\section{Residual intensity at an imperfect phase edge}

A straight, sharp edge on a mask for a KrF projector separates two clear regions. Both transmit the same intensity, and light through the right-hand region carries an additional phase $\varphi$. The edge is imaged coherently, in focus and without aberrations, through a pupil that is symmetric about the illumination direction. The intensity at the edge, in units of the clear-field intensity, is then
\begin{equation}
I(0)=\cos^2\frac{\varphi}{2}.
\label{eq:result}
\end{equation}
If the step was meant to be $\pi$ and misses it by $\delta$, so that $\varphi=\pi+\delta$, the same statement reads
\begin{equation}
I(0)=\cos^2\!\left(\frac{\pi}{2}+\frac{\delta}{2}\right)=\sin^2\frac{\delta}{2}.
\label{eq:error}
\end{equation}
The worked case is a transition step of 60$^\circ$, that is $\varphi=\pi/3$. Two derivations follow, one in real space and one with diffraction orders.

\paragraph{Predict.} Without any calculation, what must $I(0)$ be for $\varphi=0$ and for $\varphi=\pi$? What would a straight line between these two values give for $\varphi=\pi/3$?

\paragraph{Answer.} For $\varphi=0$ there is no edge, so $I(0)=1$. For $\varphi=\pi$ the two sides contribute equal and opposite amplitudes, so $I(0)=0$. A straight line in $\varphi$ would give $2/3$ at $\varphi=\pi/3$. Equation~\eqref{eq:result} gives $3/4$ instead. The derivations show where the cosine comes from.

\subsection{Conventions}

The coordinate $x$ is perpendicular to the edge and is measured on the wafer scale: mask distances are divided by the reduction ratio. The image is oriented so that the right side of the mask appears on the right. The edge lies at $x=0$. A phase $\varphi$ multiplies the scalar field amplitude by $e^{i\varphi}$. With the common transmission factor divided out, the mask is
\begin{equation}
t(x)=\begin{cases}1, & x<0,\\ e^{i\varphi}, & x>0.\end{cases}
\label{eq:mask}
\end{equation}
This is the thin-mask model: the field directly behind the mask is the incident field times $t$. The illumination is one plane wave at normal incidence.

The mask does not vary along the edge, so its spectrum lies on one line through the pupil centre. Let $f$ be the spatial frequency on this line and $P(f)$ the pupil function there. The imaging system multiplies the component $e^{2\pi i f x}$ by $P(f)$. A clear mask contains the component $f=0$ alone, so its image amplitude is $P(0)$, and every intensity below is divided by $|P(0)|^2$.

\subsection{First derivation: adding the two half-planes in real space}

Take the aberration-free, in-focus pupil: $P(f)=1$ for $|f|<f_c$ and zero outside. The cutoff is $f_c=\mathrm{NA}/\lambda$, with numerical aperture $\mathrm{NA}$ and vacuum wavelength $\lambda$. The image of a thin bright line is the Fourier transform of this pupil,
\begin{equation}
h(x)=\int_{-f_c}^{f_c}e^{2\pi i f x}\,df=\frac{\sin(2\pi f_c x)}{\pi x},
\label{eq:kernel}
\end{equation}
and the image amplitude of the mask is the convolution
\begin{equation}
U(x)=\int_{-\infty}^{\infty}h(x-x')\,t(x')\,dx'.
\label{eq:conv}
\end{equation}
The integral is taken as the limit of integrals over finite intervals, because $h$ falls off as $1/|x|$ while it oscillates.

\paragraph{Predict.} Set $x=0$. What share of the total integral of $h$ falls on each side of the edge?

\paragraph{Answer.} The function $h$ is even, so the shares are equal. Its total integral is 1, by
\begin{equation}
\int_0^{\infty}\frac{\sin(2\pi f_c u)}{\pi u}\,du=\frac12 .
\label{eq:half}
\end{equation}
Each side of the mask therefore contributes half of its own transmission:
\begin{equation}
U(0)=\frac{1+e^{i\varphi}}{2}=e^{i\varphi/2}\,\frac{e^{-i\varphi/2}+e^{i\varphi/2}}{2}=e^{i\varphi/2}\cos\frac{\varphi}{2}.
\label{eq:mid}
\end{equation}
The squared modulus is $\cos^2(\varphi/2)$, which proves Eq.~\eqref{eq:result}. In the complex plane, $U(0)$ is the midpoint of the chord from $1$ to $e^{i\varphi}$ on the unit circle. The distance of that midpoint from the origin is $|\cos(\varphi/2)|$.

The same method gives the whole profile. Substitute $u=x-x'$ in Eq.~\eqref{eq:conv}. The left region, $x'<0$, becomes $u>x$, and the right region, $x'>0$, becomes $u<x$. Define the sine integral and a scaled edge function by
\begin{equation}
\mathrm{Si}(z)=\int_0^z\frac{\sin v}{v}\,dv,\qquad S(x)=\frac{2}{\pi}\,\mathrm{Si}(2\pi f_c x).
\label{eq:S}
\end{equation}
Then
\begin{equation}
\int_x^{\infty}h\,du=\frac{1-S(x)}{2},\qquad \int_{-\infty}^{x}h\,du=\frac{1+S(x)}{2}.
\label{eq:shares}
\end{equation}

\paragraph{Predict.} Weight these shares with $1$ and $e^{i\varphi}$ and take out the factor $e^{i\varphi/2}$. Which part of the remaining amplitude is real, and which is imaginary?

\paragraph{Answer.} The sum is
\begin{equation}
U(x)=\frac{1+e^{i\varphi}}{2}+\frac{e^{i\varphi}-1}{2}\,S(x)
=e^{i\varphi/2}\left[\cos\frac{\varphi}{2}+i\,S(x)\sin\frac{\varphi}{2}\right].
\label{eq:amp}
\end{equation}
The constant part is real and the part that varies with $x$ is imaginary, so they add in quadrature:
\begin{equation}
I(x)=\cos^2\frac{\varphi}{2}+S^2(x)\,\sin^2\frac{\varphi}{2}.
\label{eq:profile}
\end{equation}
The second term is never negative and vanishes at $x=0$, since $S(0)=0$. The edge value is therefore the minimum of the profile. Far from the edge $S\to\pm1$, and $I$ returns to 1.

\subsection{Second derivation: pairing diffraction orders}

This route starts from a periodic mask and does not use the line image $h$. Repeat the edge with period $p$: the transmission is $1$ for $-p/2<x<0$ and $e^{i\varphi}$ for $0<x<p/2$. The pupil function may now be any piecewise continuous function that vanishes beyond some cutoff, provided that
\begin{equation}
P(-f)=P(f),\qquad P(0)\neq0 .
\label{eq:even}
\end{equation}
The mask sends light into orders at the frequencies $m/p$, with integer $m$. The zero order has the mean transmission as its amplitude,
\begin{equation}
c_0=\frac{1+e^{i\varphi}}{2}.
\label{eq:c0}
\end{equation}
For $m\neq0$ the Fourier integral gives
\begin{equation}
c_m=\frac1p\int_{-p/2}^{p/2}t(x)\,e^{-2\pi i m x/p}\,dx
=\left(e^{i\varphi}-1\right)\frac{1-(-1)^m}{2\pi i\,m}.
\label{eq:cm}
\end{equation}

\paragraph{Predict.} Compare $c_m$ with $c_{-m}$. What will the two orders do to each other at $x=0$?

\paragraph{Answer.} Even orders with $m\neq0$ vanish. Odd orders satisfy $c_{-m}=-c_m$. At $x=0$ all factors $e^{2\pi i m x/p}$ equal 1, and the pupil weights the two orders of a pair equally. Each pair cancels:
\begin{equation}
P\!\left(\tfrac mp\right)c_m+P\!\left(-\tfrac mp\right)c_{-m}=0 .
\label{eq:pair}
\end{equation}
The zero order is left, $U_p(0)=P(0)\,c_0$. Dividing its squared modulus by the clear-field intensity gives
\begin{equation}
I_p(0)=\left|\frac{1+e^{i\varphi}}{2}\right|^2=\frac{2+2\cos\varphi}{4}=\cos^2\frac{\varphi}{2}.
\label{eq:orders}
\end{equation}
This holds for every period $p$.

\paragraph{Predict.} The target is a single edge. As $p$ grows, what happens to the sum over orders at a general point $x$?

\paragraph{Answer.} Pairing the orders at a general $x$ turns the exponentials into sines:
\begin{equation}
U_p(x)=P(0)\frac{1+e^{i\varphi}}{2}+\left(e^{i\varphi}-1\right)\sum_{m=1,3,5,\dots}\frac{2}{\pi m}\,P\!\left(\tfrac mp\right)\sin\frac{2\pi m x}{p}.
\label{eq:sum}
\end{equation}
Write $f=m/p$. Neighbouring odd orders are $\Delta f=2/p$ apart, and $2/(\pi m)=\Delta f/(\pi f)$. The sum is thus a Riemann sum, and for $p\to\infty$ at fixed $x$ it becomes an integral:
\begin{equation}
U(x)=P(0)\frac{1+e^{i\varphi}}{2}+\left(e^{i\varphi}-1\right)\int_0^{\infty}P(f)\,\frac{\sin(2\pi f x)}{\pi f}\,df .
\label{eq:limit}
\end{equation}
The integral vanishes at $x=0$, so the isolated edge has the same edge intensity as the periodic one. This completes the second proof of Eq.~\eqref{eq:result}. For the pupil of the first derivation the integral equals $\mathrm{Si}(2\pi f_c x)/\pi=S(x)/2$, and Eq.~\eqref{eq:limit} reproduces Eq.~\eqref{eq:amp}.

\subsection{What each route assumes}

Both routes share these premises: a scalar field, a thin mask with a straight and sharp edge, equal transmitted intensity on the two sides, one coherent plane wave at normal incidence, and linear imaging that acts in the same way at every position.

The first route also assumes a specific pupil: uniform transmission up to $f_c$, no aberration and no defocus. In return it gives the closed profile in Eq.~\eqref{eq:profile}. It treats the isolated edge directly and needs no limit of large period.

The second route assumes the evenness and the nonzero centre stated in Eq.~\eqref{eq:even}. It reaches the isolated edge through a limit, which uses piecewise continuity and the finite cutoff of $P$. It leaves the shape of the pupil open.

\paragraph{Predict.} Defocus multiplies the pupil by a phase factor that is even in $f$. Does the edge intensity change?

\paragraph{Answer.} No. An even phase factor preserves Eq.~\eqref{eq:even}, so the pairs still cancel at $x=0$. Perfect focus is thus not necessary for the edge value.

An odd phase error behaves differently. Let $P(f)=e^{i\psi(f)}$ inside the cutoff, with $\psi(-f)=-\psi(f)$. The members of a pair then carry the factors $e^{i\psi}$ and $e^{-i\psi}$, and the periodic edge gives
\begin{equation}
I_p(0)=\cos^2\frac{\varphi}{2}+\sin^2\frac{\varphi}{2}\left[\frac4\pi\sum_{m\ \mathrm{odd},\,m>0}\frac{\sin\psi(m/p)}{m}\right]^2,
\label{eq:odd}
\end{equation}
where the sum runs over the orders inside the cutoff. An odd phase error can raise the intensity at the nominal edge position, but it cannot lower it there.

Tilting the illumination shifts all orders by a common frequency $f_s$. The function that must then be even in $f$ is $P(f_s+f)$. This is why the symmetry premise refers to the illumination direction.

\subsection{The 60$^\circ$ transition step}

A mask region with phase $\pi$ must sometimes end inside a clear area. A direct edge from $\pi$ to $0$ has $I(0)=0$ and prints as a dark line if the resist needs light there. Three steps of $\pi/3$ cover the same total phase. For each step, taken as an isolated edge,
\begin{equation}
I(0)=\cos^2\frac{\pi}{6}=\frac34 .
\label{eq:sixty}
\end{equation}
The deviation from $\pi$ has magnitude $|\delta|=2\pi/3$, and Eq.~\eqref{eq:error} gives the same value, $\sin^2(\pi/3)=3/4$.

For the width of the dip, take a model projector with an assumed wavelength of 248 nm and an assumed numerical aperture of 0.6. Equation~\eqref{eq:profile} reaches the clear-field level where $S^2=1$, whatever the value of $\varphi$ between $0$ and $\pi$. Since $\mathrm{Si}(z)$ rises from $0$ up to $z=\pi$, the first such point is the root of $\mathrm{Si}(z)=\pi/2$ in that interval, $z=$ 1.93. It lies at
\begin{equation}
x_1=\frac{z\,\lambda}{2\pi\,\mathrm{NA}},
\label{eq:width}
\end{equation}
which is 127 nm from the edge. The transition step makes the dip shallower and leaves this distance unchanged.

The intensity $I(x)$ from Eq.~\eqref{eq:profile} is plotted across an isolated edge for $\varphi=\pi/3$ and $\varphi=\pi$, with $\lambda=$ 248 nm and $\mathrm{NA}=$ 0.6 held fixed. At the edge the $\pi$ step falls to zero and the $\pi/3$ step only to $3/4$, yet both curves first regain the clear-field level at $\pm x_1$. Beyond these points both overshoot it, the $\pi$ step more strongly.

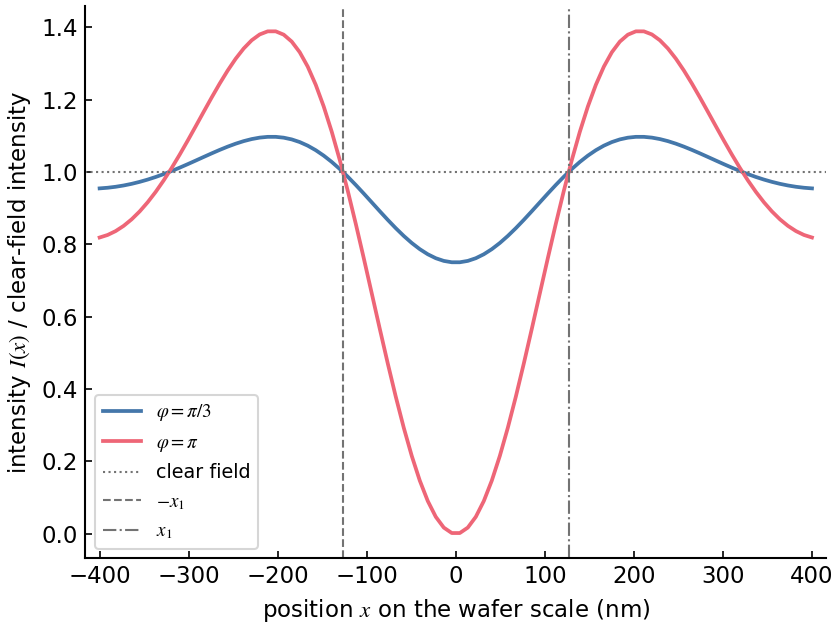

\paragraph{Predict.} Let the phase step be too large by an assumed 5$^\circ$. Which edge intensity changes more, that of the $\pi/3$ step or that of a $\pi$ step?

\paragraph{Answer.} Differentiate Eq.~\eqref{eq:result}:
\begin{equation}
\frac{dI(0)}{d\varphi}=-\frac12\sin\varphi .
\label{eq:slope}
\end{equation}
The slope vanishes at $\varphi=\pi$ but not at $\varphi=\pi/3$. Inserting the full phases in Eq.~\eqref{eq:result}, the $\pi/3$ step loses 3.87 \% of the clear-field intensity, and the $\pi$ step gains 0.190 \%. The transition step changes more.

\subsection{A last prediction: three steps close together}

Place the three edges at $x=-w$, $0$ and $w$, so that the phases from left to right are $0$, $\pi/3$, $2\pi/3$ and $\pi$. Is the intensity at the middle edge still $3/4$?

\paragraph{Solution.} Use the first route, with its pupil. By Eq.~\eqref{eq:shares}, each plateau next to the middle edge contributes the share $S(w)/2$ at $x=0$. The two outer regions have equal shares and opposite signs, so they cancel. What remains is
\begin{equation}
U(0)=\frac{S(w)}{2}\left(e^{i\pi/3}+e^{2i\pi/3}\right)=\frac{i\sqrt3}{2}\,S(w),\qquad I(0)=\frac34\,S^2(w).
\label{eq:stairs}
\end{equation}
For $w\to\infty$ this tends to the isolated value $3/4$. For $w\to0$ it tends to zero, the value of a single $\pi$ edge. With an assumed plateau width of 100 nm on the wafer scale, the model projector gives 0.544 at the middle edge, which is below $3/4$. The isolated-edge formula therefore applies to a staircase in the limit of wide plateaus, and Eq.~\eqref{eq:stairs} gives the middle-edge value for any width.